Reading the diffusion coefficient and wall loss probability of H atoms from afterglow decay

1. The problem

Hydrogen atoms are a minority species in molecular hydrogen at 50 Pa between two parallel steel electrodes. The discharge is switched off, and the decay rate of the atom density is recorded at three electrode gaps d. The values below are made for the exercise and rounded as data are.

Gap 2 cm: loss frequency k₁ = 5290 s⁻¹
Gap 10 cm: loss frequency k₂ = 401 s⁻¹
Gap 5 cm: loss frequency k₃ = 1330 s⁻¹

Each frequency has an independent standard error of 2 percent, rounding included. The gas temperature is 350 K with a standard error of 10 K. The gaps are taken as exact.

Wanted are the diffusion coefficient D of the atoms and the probability g that an atom striking the steel is lost. The first two gaps serve to find D and g. The third is held back as a check.

The model rests on these premises:
- Both electrodes have the same g, and a ring closing the side of the gap reflects every atom.
- Gas flow and reactions in the volume remove no atoms.
- D and the temperature are uniform, and the initial density is symmetric about the midplane and uniform along the electrodes.

2. From loss probability to wall speed

Let n be the atom density at the wall, Γ the net atom flux into the wall, and v = √(8k_BT/(πm)) the mean thermal speed for atomic mass m. Split the velocity distribution at the wall into a part even in the velocity component normal to the wall and a part odd in it. Take the even part as Maxwellian. It sends nv/4 towards the wall and nv/4 away from it. The odd part carries the net flux, half of it through each half of velocity space. Hence

flux arriving at the wall = nv/4 + Γ/2
flux returning from the wall = nv/4 − Γ/2

Of the arriving atoms, the fraction 1 − g returns:

nv/4 − Γ/2 = (1 − g)(nv/4 + Γ/2)

Collecting terms gives gnv/4 = (2 − g)Γ/2, so

Γ = s n, with s = (g v/2)/(2 − g)

The quantity s has the unit of a speed and is called the wall speed here. Solved for g, the relation reads

g = s/(v/4 + s/2)

3. Two resistances in series

Consider a chamber of volume V and loss-active wall area A. Two limits are simple.

If diffusion is fast compared with wall loss, the density is uniform. The balance kVn = sAn then gives 1/k = V/(sA).

If wall loss is fast compared with diffusion, the density vanishes at the wall. The slowest decay then has 1/k = Λ²/D, which defines the fundamental diffusion length Λ.

Adding the two times gives the series-resistance formula:

1/k ≈ Λ²/D + V/(sA)

The first term is the transport resistance, the second the surface resistance. For the electrode gap, V/A = d/2 because both electrodes count, and Λ = d/π. The formula becomes

1/k ≈ d²/(π²D) + (d/s)/2

4. What the sum leaves out

The gap can be solved without adding limits, and this shows the error of the sum. With x measured from the midplane, the slowest symmetric solution of the diffusion equation is

n(x,t) = n₀ cos(2βx/d) exp(−kt), with k = 4Dβ²/d²

At x = d/2 the diffusive flux must equal s n. This requires

β tan β = s d/(2D), with 0 < β < π/2

The next symmetric solution has β > π, so it decays more than four times as fast. The late decay therefore gives the k used here.

With this wall condition, the solution can be written as

1/k = (d²/4D) F(β) + (d/s)/2, with F(β) = 1/β² − 1/(β tan β)

The surface resistance is thus the same as in the series formula. The difference lies in the transport term. The partial-fraction expansion of the cotangent gives

F(β) = Σ 2/(n²π² − β²), summed over the positive integers n

Here n is a summation index. Every term grows with β, so F rises from 1/3 at β → 0 to 4/π² at β = π/2. The series formula puts the upper value 4/π² in place of F. It therefore overestimates 1/k and underestimates k at given D and s.

The relative excess in 1/k is

ε = 4β²/π² − 1 + β/tan β

Written as β²[4/π² − F(β)], it is a concave function of β², because the expansion of F in powers of β² has positive coefficients. It vanishes at both ends of the range and has one maximum, 5.06 percent at β = 1.15. This bounds the formula's error for a parallel gap under the stated premises. The inferred parameters can shift by a different percentage, as the data will show.

5. First reading: a straight line

Divide the series formula for the gap by d:

1/(kd) = d/(π²D) + s⁻¹/2

Plotted against d, the left side is a straight line. Its slope gives D and its intercept gives s. The first two gaps yield

1/(k₁d₁) = 0.00945 s/m
1/(k₂d₂) = 0.0249 s/m

The slope is the difference of these values divided by d₂ − d₁. From it follows D = 0.523 m²/s. Extrapolation to d = 0 gives s = 89.6 m/s.

At the stated temperature and an atomic mass of 1.008 amu, the mean speed is v = 2710 m/s. The first reading of the loss probability is therefore g = 0.124.

Positive slope and positive intercept require k₁d₁ > k₂d₂ and k₁d₁² < k₂d₂². The data meet both conditions. In words, the loss frequency must fall faster than 1/d but more slowly than 1/d².

6. Second reading: the gap solution

The second reading removes the error of the sum. From k = 4Dβ²/d², the ratio of the two β values follows from data alone:

β₂ = ρβ₁, with ρ = (d₂/d₁)√(k₂/k₁) = 1.38

Both gaps have the same wall speed s = (2D/d)β tan β. Eliminating D and s leaves one equation for β₁:

tan β₁ = √(k₂/k₁) tan(ρβ₁), with 0 < β₁ < π/(2ρ)

The two conditions found for the straight line also ensure one solution here. They make ρ > 1 and ρ√(k₂/k₁) < 1. The ratio tan(ρβ)/tan β starts at ρ, rises steadily because z/sin z increases for 0 < z < π, and grows without bound at the upper end. It therefore passes the required value √(k₁/k₂) once.

The root is β₁ = 1.019, and then

D = k₁d₁²/(4β₁²) = 0.509 m²/s
s = (2D/d₁)β₁ tan β₁ = 84.3 m/s
g = s/(v/4 + s/2) = 0.117

Relative to these values, the straight line gave D too high by 2.8 percent and g too high by 5.8 percent.

The elementary relation D = ℓv/3 defines a mean free path ℓ = 0.564 mm. It is less than a tenth of the smallest gap, which supports the use of the diffusion equation between the electrodes.

7. How errors in the frequencies carry through

Let a be the exponent with which k responds to D at fixed s:

a = ∂ln k/∂ln D

If D and s are both multiplied by the same factor, β stays the same and k is multiplied by that factor. The exponent for s is therefore 1 − a, and for small changes

δln k = a δln D + (1 − a) δln s

In the series formula, a is the share of the transport term in the total resistance. For the gap solution, differentiate ln(β tan β) = ln[sd/(2D)]. This gives

δln β (1 + 2β/sin 2β) = δln s − δln D

Combined with δln k = δln D + 2δln β, it leads to

a = (2β − sin 2β)/(2β + sin 2β)

The data give a₁ = 0.391 at the smallest gap and a₂ = 0.790 at the largest. Write e₁ and e₂ for the relative errors of k₁ and k₂. Solving the two linear equations yields

δln D = [(1 − a₁)e₂ − (1 − a₂)e₁]/(a₂ − a₁)
δln s = [a₂e₁ − a₁e₂]/(a₂ − a₁)

For independent errors of equal relative size r, the relative standard errors are, to first order,

σ(D)/D = r √[(1 − a₁)² + (1 − a₂)²]/(a₂ − a₁) = 3.2 percent
σ(s)/s = r √(a₁² + a₂²)/(a₂ − a₁) = 4.4 percent

The errors of D and s are linked. Their covariance is

cov(ln D, ln s) = −r²[a₁(1 − a₁) + a₂(1 − a₂)]/(a₂ − a₁)²

It is negative, with a correlation coefficient of −0.71. A value of D that is too high tends to come with a value of s that is too low.

8. The temperature enters through g

D and s were obtained without the temperature. The conversion from s to g needs v, which varies as √T. Differentiating g = s/(v/4 + s/2) gives

δln g = (1 − g/2)(δln s − δln v), with δln v = (δT/T)/2

The temperature error contributes 1.4 percent to v. Taken as independent of the frequency errors, it combines with the error of s to give

σ(g)/g = (1 − g/2)√[(σ(s)/s)² + (σ(T)/T)²/4] = 4.4 percent

The results for the exercise are

D = 0.509 ± 0.016 m²/s at 50 Pa and the actual gas temperature (350 ± 10 K)
g = 0.117 ± 0.0051

The shift in g between the two readings is larger than this standard error. For these data, the error of the series formula therefore matters in g. The shift in D is smaller than the standard error of D.

9. The gap held back

With D and s fixed, the condition β tan β = sd/(2D) predicts the third frequency. The result is 1320 s⁻¹, against the recorded 1330 s⁻¹.

The error of the prediction must include the link between D and s. Inserting the two error formulas into δln k₃ = a₃δln D + (1 − a₃)δln s gives

δln k₃ = c₁e₁ + c₂e₂
c₁ = (a₂ − a₃)/(a₂ − a₁), c₂ = (a₃ − a₁)/(a₂ − a₁)

The weights add up to 1. The exponent a rises with β, and β rises with d, so for a gap between the other two both weights are positive. Then c₁² + c₂² < 1, and the prediction has a smaller relative error than a single recorded frequency. Here it is 1.5 percent, although D and s are each known less well.

The difference between record and prediction has a standard error of r√(1 + c₁² + c₂²) = 2.5 percent. The actual difference is 0.78 percent, so the third gap agrees with the model.

The gap d is varied in the plot of the loss frequency, with D = 0.509 m²/s and s = 84.3 m/s held fixed. The gap solution lies below both limits, approaching the surface limit 2s/d in narrow gaps and the transport limit π²D/d² in wide ones. All three recorded values fall in the transition between these limits, and the one held back lies close to the curve fixed by the other two.

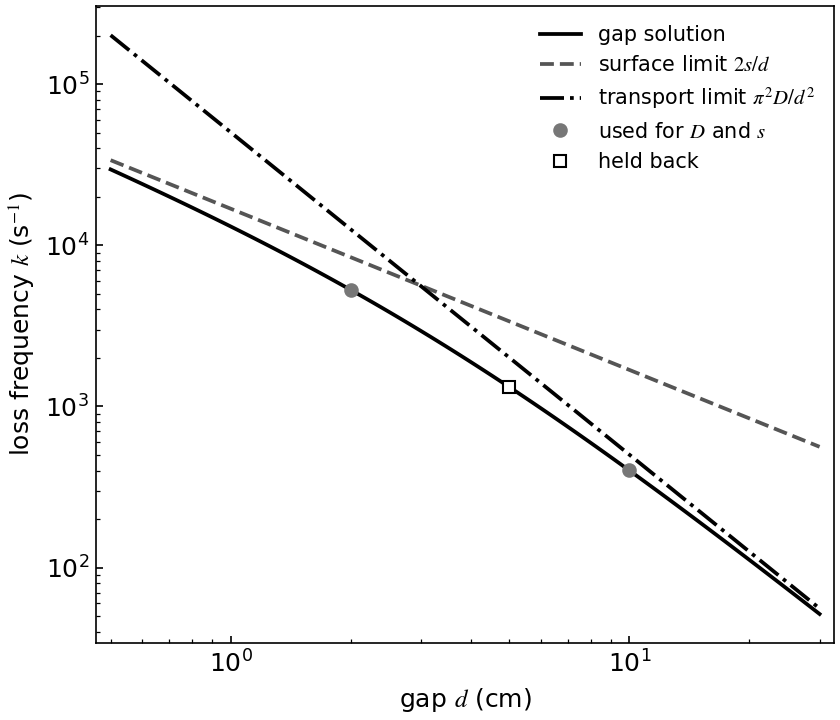

This check doesn't separate the two readings. The straight line predicts 1310 s⁻¹ for the third gap, which also lies within that standard error of the record. A good fit across gaps can thus coexist with a shifted g. The gap solution removes the shift, and the fit quality alone wouldn't have revealed it here.

10. Using the result

Choice of gaps. The denominator a₂ − a₁ sets the error amplification. Suppose the larger gap had been 3 cm instead of 10 cm, with the same relative error in k. The inferred D and s then give an exponent of 0.501 for that gap, and the relative error of s becomes 12 percent. Two gaps are useful to the extent that transport and surface have different shares in them.

Change of pressure. For a dilute gas of fixed composition and temperature, D is inversely proportional to pressure. Suppose the pressure is raised to 100 Pa and g stays the same. At the smallest gap the model then predicts k = 3780 s⁻¹, which is 0.71 times the value recorded at 50 Pa. Doubling the pressure halves D but leaves s unchanged, so the loss frequency falls by less than half.

The same case can be read as a change of gap. The product kd depends on d/D and s alone, because kd = (4D/d)β² and β is fixed by sd/(2D). Doubling the pressure at gap d therefore gives the same kd as doubling the gap at the original pressure. A gap scan at one pressure thus also predicts a pressure scan, under the premise that g and the temperature stay fixed.